# Silicon suppression by HCl in chloride growth of GaAs in silica

**Claim.** Let silica attack supply all silicon and all water in the gas, and let one species $\mathrm{SiCl}_n\mathrm{H}_{4-n}$ carry the silicon. At fixed temperature and hydrogen pressure the silicon activity then obeys

$$a_{\mathrm{Si}}\propto p_{\mathrm{HCl}}^{-2n/3}.$$

If the water pressure is held from outside, $a_{\mathrm{Si}}$ does not depend on $p_{\mathrm{HCl}}$. For GaAs growth with $\mathrm{SiH_3Cl}$ as carrier, $n=1$ and the exponent is $-2/3$.

## Conventions

- Partial pressures are divided by $p^\circ=1$ bar: $x$ for HCl, $h$ for $\mathrm{H_2}$, $w$ for $\mathrm{H_2O}$, $s$ for $\mathrm{SiCl}_n\mathrm{H}_{4-n}$.
- $x$ is the HCl pressure in the equilibrated gas, after gallium chloride has formed. It is not the HCl feed.
- $a\equiv a_{\mathrm{Si}}$ is referred to pure solid silicon, and $a<1$, so that no solid silicon forms. Silica is pure and has unit activity.
- The gas is ideal, well mixed and at one temperature $T$. Water is its oxygen carrier. Silicon and oxygen taken up by the crystal are left out of the gas balance.

## Route 1: mass action and the oxygen balance

**Attack.** Balancing Si, O, Cl and H gives

$$\mathrm{SiO_2(s)}+n\,\mathrm{HCl}+(4-n)\,\mathrm{H_2}\rightleftharpoons \mathrm{SiCl}_n\mathrm{H}_{4-n}+2\,\mathrm{H_2O},\qquad K_A=\frac{s\,w^2}{x^n h^{4-n}}.$$

**Silicon activity.** The reduction of silica links $a$ to water:

$$\mathrm{SiO_2(s)}+2\,\mathrm{H_2}\rightleftharpoons \mathrm{Si}+2\,\mathrm{H_2O},\qquad K_B=\frac{a\,w^2}{h^2}.$$

**Balance.** Each dissolved $\mathrm{SiO_2}$ unit gives one silicon molecule and two water molecules, so $w=2s$. Put $s=w/2$ into $K_A$:

$$w^3=2K_A\,x^n h^{4-n}.$$

Then $a=K_Bh^2/w^2$ becomes

$$\boxed{a=K_B\,(2K_A)^{-2/3}\,x^{-2n/3}\,h^{(2n-2)/3}}$$

The hydrogen exponent is $2-\tfrac23(4-n)=(2n-2)/3$. For $n=1$ it vanishes, and $a$ depends on HCl alone at fixed $T$.

**More silicon in the gas, lower activity.** The carrier pressure is $s=w/2\propto x^{n/3}$, which rises with $x$ for $n>0$. Eliminating $w$ between $K_A$ and $K_B$ gives

$$a=\frac{K_B}{K_A}\,\frac{s}{x^n h^{2-n}}.$$

The numerator contributes $x^{n/3}$ and the denominator $x^{-n}$. Their product is $x^{-2n/3}$.

**Water held from outside.** With $w=w_0$ fixed, $a=K_Bh^2/w_0^2$, which contains no $x$. The carrier pressure now rises as $x^n$ and cancels the factor $x^{-n}$.

## Route 2: minimum of a potential and a reciprocity relation

This route asks how much HCl the gas absorbs when one silicon atom is added.

**System.** A gas volume $V$ stands over excess silica. Reservoirs hold the chemical potentials $\mu_C$ of HCl and $\mu_H$ of $\mathrm{H_2}$. Let $\xi$ silica units dissolve, and add $b$ silicon atoms from outside. The molecule numbers are

$$N_s=\xi+b,\qquad N_w=2\xi.$$

Chlorine conservation draws $nN_s$ molecules of HCl from the reservoir. Hydrogen conservation draws $(2-n)N_s+N_w$ molecules of $\mathrm{H_2}$, a negative number being a return.

**Potential.** With $g$ the constant chemical potential of silica,

$$\Phi=\sum_{i=s,w}N_i\left[\mu_i^\circ+k_BT\left(\ln\frac{N_ik_BT}{p^\circ V}-1\right)\right]-\xi g-nN_s\mu_C-\big[(2-n)N_s+N_w\big]\mu_H .$$

The other molecules of the ideal gas add a term free of $\xi$ and $b$, which drops out of the derivatives needed below.

**Minimum.** With $\mu_i=\mu_i^\circ+k_BT\ln(N_ik_BT/p^\circ V)$,

$$\frac{\partial\Phi}{\partial\xi}=\mu_s+2\mu_w-g-n\mu_C-(4-n)\mu_H=0 .$$

The second derivative is $k_BT(1/N_s+4/N_w)>0$, so the stationary point is the minimum. At fixed $T$, $V$, $\mu_C$ and $\mu_H$ the condition reads

$$\ln N_s+2\ln N_w=\text{const}.$$

**Two first derivatives.** Let $\Phi^*(b,\mu_C)$ be the minimum value. Since $\partial\Phi/\partial\xi=0$ there, the shift of $\xi$ does not contribute to first order:

$$\frac{\partial\Phi^*}{\partial b}=\mu_s-n\mu_C-(2-n)\mu_H=\mu_{\mathrm{Si}},\qquad \frac{\partial\Phi^*}{\partial\mu_C}=-nN_s+(\text{term without }b).$$

The first is the work of adding one silicon atom, which is the chemical potential of silicon.

**Reciprocity.** Equality of the mixed second derivatives gives

$$\left(\frac{\partial\mu_{\mathrm{Si}}}{\partial\mu_C}\right)_b=-n\left(\frac{\partial N_s}{\partial b}\right)_{\mu_C}.$$

**Response.** Differentiate the minimum condition with respect to $b$, with $\xi'=d\xi/db$:

$$\frac{\xi'+1}{N_s}+\frac{4\xi'}{N_w}=0 .$$

Silica as the sole source means $b=0$, hence $N_w=2N_s$. Then $3\xi'+1=0$, so

$$\xi'=-\tfrac13,\qquad \frac{\partial N_s}{\partial b}=\tfrac23 .$$

Per added silicon atom, one third of an atom returns to silica and two thirds stay in the gas. The latter bind $2n/3$ molecules of HCl.

**Result.** Use $d\mu_{\mathrm{Si}}=k_BT\,d\ln a$ and $d\mu_C=k_BT\,d\ln x$ at fixed $T$:

$$\left(\frac{\partial\ln a}{\partial\ln x}\right)_{T,h}=-\frac{2n}{3}.$$

The right side is the same at each $x$, so integration gives $a\propto x^{-2n/3}$.

**Water held from outside.** Let a reservoir at potential $\mu_0$ supply $y$ water molecules, so $N_w=2\xi+y$. These bring their own hydrogen, so the $\mathrm{H_2}$ drawn is $(2-n)N_s+2\xi$, and $\Phi$ gains $-y\mu_0$. Minimising over $y$ gives $\mu_w=\mu_0$, which fixes $N_w$. Minimising over $\xi$ gives the former condition, which then fixes $N_s$ independently of $b$. Hence $\partial N_s/\partial b=0$ and the exponent is zero: the added silicon ends up as silica, with oxygen from the water reservoir.

## Between the two limits

Let the feed add a fixed water pressure $w_0$ to that from silica: $w=w_0+2s$. Mass action gives

$$w^2(w-w_0)=2K_A x^n h^{4-n}.$$

Let $f=(w-w_0)/w$ be the share of water that comes from silica. Taking logarithmic derivatives,

$$\left(2+\frac1f\right)\frac{d\ln w}{d\ln x}=n,\qquad \frac{d\ln a}{d\ln x}=-\frac{2nf}{1+2f}.$$

At $f=1$ this is $-2n/3$. As $f\to0$ it tends to zero.

## When $\mathrm{SiH_3Cl}$ carries the silicon

Its neighbours in chlorine number follow from

$$\mathrm{SiH_4}+\mathrm{HCl}\rightleftharpoons\mathrm{SiH_3Cl}+\mathrm{H_2}\ (L_0),\qquad \mathrm{SiH_3Cl}+\mathrm{HCl}\rightleftharpoons\mathrm{SiH_2Cl_2}+\mathrm{H_2}\ (L_2).$$

Relative to $\mathrm{SiH_3Cl}$ their pressures are $r_0=h/(L_0x)$ and $r_2=L_2x/h$. Within these three species, $\mathrm{SiH_3Cl}$ dominates for

$$\frac{h}{L_0}\ll x\ll\frac{h}{L_2}.$$

"Low HCl" thus means below the upper bound and still above the lower one.

With all three species, $w$ is twice the total silicon pressure, and with $K_A$ taken for $n=1$

$$w^3=2K_A x h^3(1+r_0+r_2),\qquad \frac{d\ln a}{d\ln x}=-\frac{2\bar n}{3},\qquad \bar n=\frac{1+2r_2}{1+r_0+r_2}.$$

Here $\bar n$ is the mean number of chlorine atoms per silicon molecule. It replaces $n$ in the exponent.

## Worked model for GaAs growth

Take $h$ = 1 and $n=1$. The constants are assumed for a model reactor at its growth temperature: $K_A$ = 10⁻²¹, $K_B$ = 10⁻¹⁸, $L_0$ = 10⁵, $L_2$ = 10. The numbers below belong to this model. The held water pressure in the last column is $w_0$ = 10⁻⁷.

| $x$ | $s$, silica alone | $w$, silica alone | $a$, silica alone | $a$, water held |
|---|---|---|---|---|
| 10⁻³ | 6.30 × 10⁻⁹ | 1.26 × 10⁻⁸ | 0.00630 | 1.00 × 10⁻⁴ |
| 8 × 10⁻³ | 1.26 × 10⁻⁸ | 2.52 × 10⁻⁸ | 0.00157 | 1.00 × 10⁻⁴ |

- Raising $x$ by a factor of 8 multiplies $a$ by 0.250 when silica is the sole source.
- With the three species included, the factor is 0.240. The mean chlorine number is 1 at the lower $x$ and 1.07 at the higher, where $\mathrm{SiH_3Cl}$ holds 92.5% of the gaseous silicon.
- If the feed adds the water pressure $w_0$ to that from silica, the single-species exponent at the higher $x$ is −0.0296.

**Silicon in the crystal.** Let the dissolved concentration be $c_{\mathrm{Si}}=k\,a$, with $k$ independent of $x$. This premise holds $T$, the gallium activity and the Fermi level fixed in a dilute solution. Then $c_{\mathrm{Si}}$ in GaAs changes by the same factor as $a$.

The curve for silica plus feed water starts out flat along the held-water line and bends down towards the silica-alone line as $x$ rises. Plotted is the activity $a$ against $x$ with $\mathrm{SiH_3Cl}$ as the only carrier, at $h$ = 1 and with the model's $K_A$ and $K_B$. The water pressure $w_0$ is set here to 1 × 10⁻⁸, lower than in the table, so that the passage between the two limits falls within the plotted range.

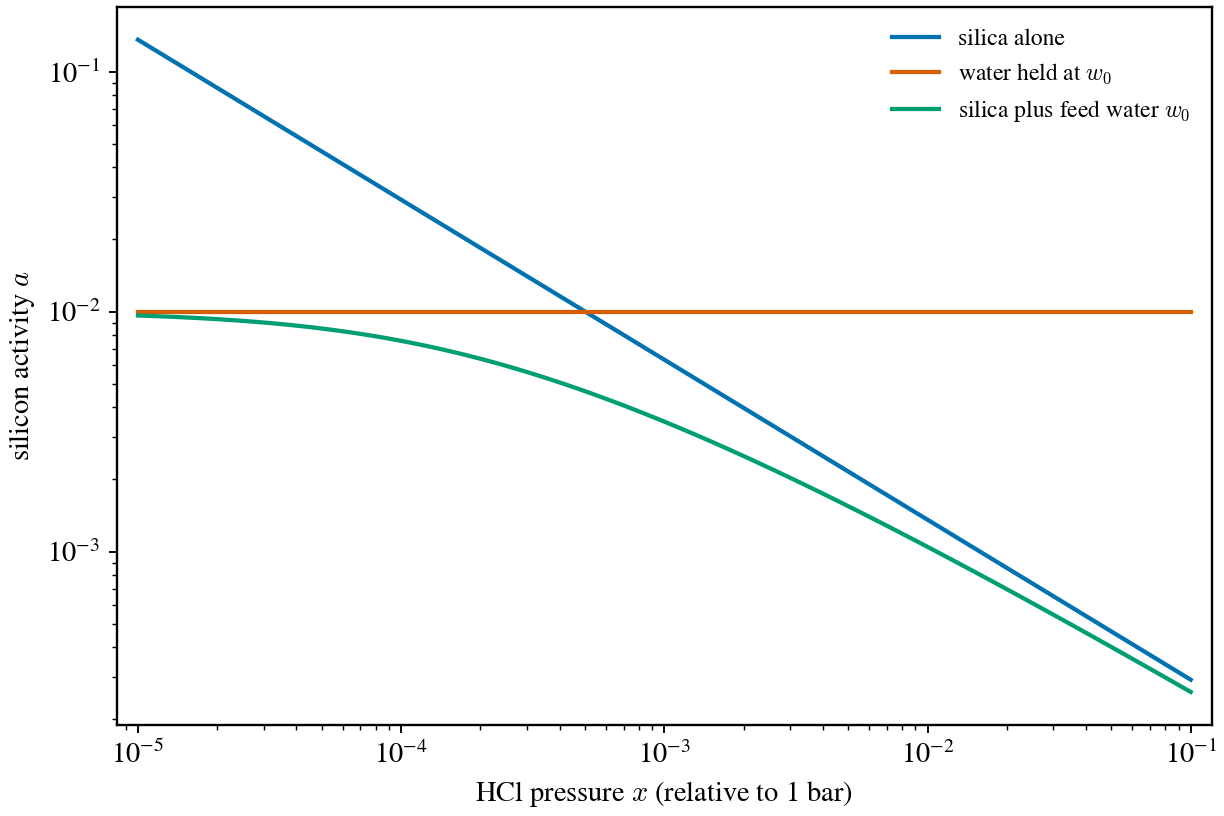

## What each route assumes

**Both routes:** equilibrium of the gas with pure silica, ideal gas, one temperature, fixed $h$, one silicon carrier, and silicon and water supplied by silica in the ratio 1:2. The held-water result replaces the last premise by a fixed $w$.

**Route 1:**
- It takes the law of mass action for two reactions as its starting point.
- It uses the balance $w=2s$ at each $x$.
- It yields the prefactor and the hydrogen exponent along with the HCl exponent. Numerical activities require $K_A$ and $K_B$.

**Route 2:**
- It takes the minimum of $\Phi$ at fixed $T$, $V$, $\mu_C$ and $\mu_H$ as its starting point.
- It requires a smooth minimum value $\Phi^*$, so that the mixed derivatives agree. The positive second derivative secures this for $N_s,N_w>0$.
- It uses the 1:2 ratio as the point $b=0$ about which the response is taken.
- It yields the HCl exponent without values of equilibrium constants. The prefactor remains an integration constant.